TERMINAL VOLTAGE OF A Li₄Ti₅O₁₂/LiMn₂O₄ POWER CELL AT 1C

PROBLEM

A model cell has a Li₄Ti₅O₁₂ negative electrode (n) and a LiMn₂O₄ positive electrode (p). Find its terminal voltage V after 1800 s of discharge at 1C and 298.15 K. The 1C current passes the assumed capacity per cell area, 36000 A s/m², in 3600 s.

Assumed parameters (n; p):
Thickness L: 40 µm; 45 µm
Active volume fraction ε: 0.5; 0.5
Particle radius R_s: 0.5 µm; 1 µm
Diffusivity D: 10⁻¹⁵ m²/s; 5 × 10⁻¹⁵ m²/s
Maximum lithium concentration c_max: 22000 mol/m³; 23000 mol/m³
Exchange current density i₀, taken as constant: 0.05 A/m²; 0.1 A/m²
Initial uniform filling c/c_max: 0.95; 0.2

Assumed open-circuit potentials against one lithium reference, with surface fillings x (n) and y (p):
U_n = 1.55 V − 0.04 V · (x − 1/2)
U_p = 4.05 V − 0.3 V · (y − 1/2)

Premises: equal spherical particles, constant D, uniform reaction, symmetric Butler-Volmer kinetics, uniform electrolyte concentration and no ohmic drops.

SOLUTION

Result. With discharge current I > 0 per cell area and a = 3ε/R_s,

V = U_p(y) − U_n(x) − (2RT/F)[asinh(I/(2a_pL_pi₀_p)) + asinh(I/(2a_nL_ni₀_n))],

which gives V = 2.408 V. Here R is the gas constant.

Proof: kinetics. A sphere has surface-to-volume ratio 3/R_s, so the particle surface per electrode volume is a = 3ε/R_s. Uniform reaction gives the interfacial current density i = I/(aL) at n and −I/(aL) at p, positive when lithium leaves the particle. With η = φ_solid − φ_electrolyte − U,

i = i₀[exp(Fη/2RT) − exp(−Fη/2RT)] = 2i₀ sinh(Fη/2RT),

so η = (2RT/F) asinh(i/(2i₀)). The electrolyte potential cancels in V = U_p + η_p − U_n − η_n. Since η_p < 0 < η_n, both terms lower V.

Proof: surface filling. Let j = i/F be the outward molar flux. The profile

c = c_avg − (j/(2DR_s))(r² − 3R_s²/5), c_avg = c₀ − 3jt/R_s,

satisfies the diffusion equation, the surface condition −D ∂c/∂r = j and the mean c_avg. At r = R_s,

c_surf = c_avg − jR_s/(5D).

The deviation from this profile is a sum of modes sin(λr/R_s)/r that decay as exp(−λ²Dt/R_s²). Zero surface flux requires tan λ = λ, with smallest positive root λ₁ = 4.49. By 1800 s the slowest modes have shrunk by factors 7.3 × 10⁻⁶⁴ (n) and 1.2 × 10⁻⁷⁹ (p), so the profile applies.

Numbers.
I = (36000 A s/m²)/(3600 s) = 10.0 A/m²
a_n = 3.00 × 10⁶ 1/m; a_p = 1.50 × 10⁶ 1/m
|i_n| = 0.0833 A/m²; |i_p| = 0.148 A/m²
j_n = 8.64 × 10⁻⁷ mol/(m² s); j_p = −1.54 × 10⁻⁶ mol/(m² s)
x = 0.5260 − 0.0039 = 0.5221
y = 0.5605 + 0.0027 = 0.5632
U_n = 1.549 V; U_p = 4.031 V
η_n = 0.039 V; η_p = -0.035 V

V = 4.031 V − 1.549 V − 0.039 V − 0.035 V = 2.408 V.

The terminal voltage falls most steeply at small currents and more gently at large ones, while U_p − U_n at the surface fillings hardly changes. Both are plotted against the discharge current I at 298.15 K, each time after the same charge of 1.80 × 10⁴ A s/m² has passed and with the settled concentration profile. The gap between the curves is the kinetic loss η_n − η_p, which accounts for nearly all of the drop in V with current.

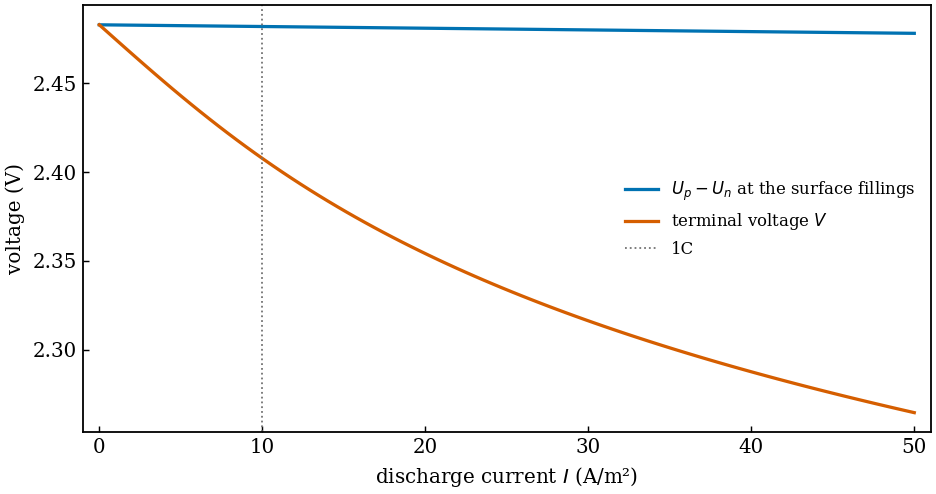

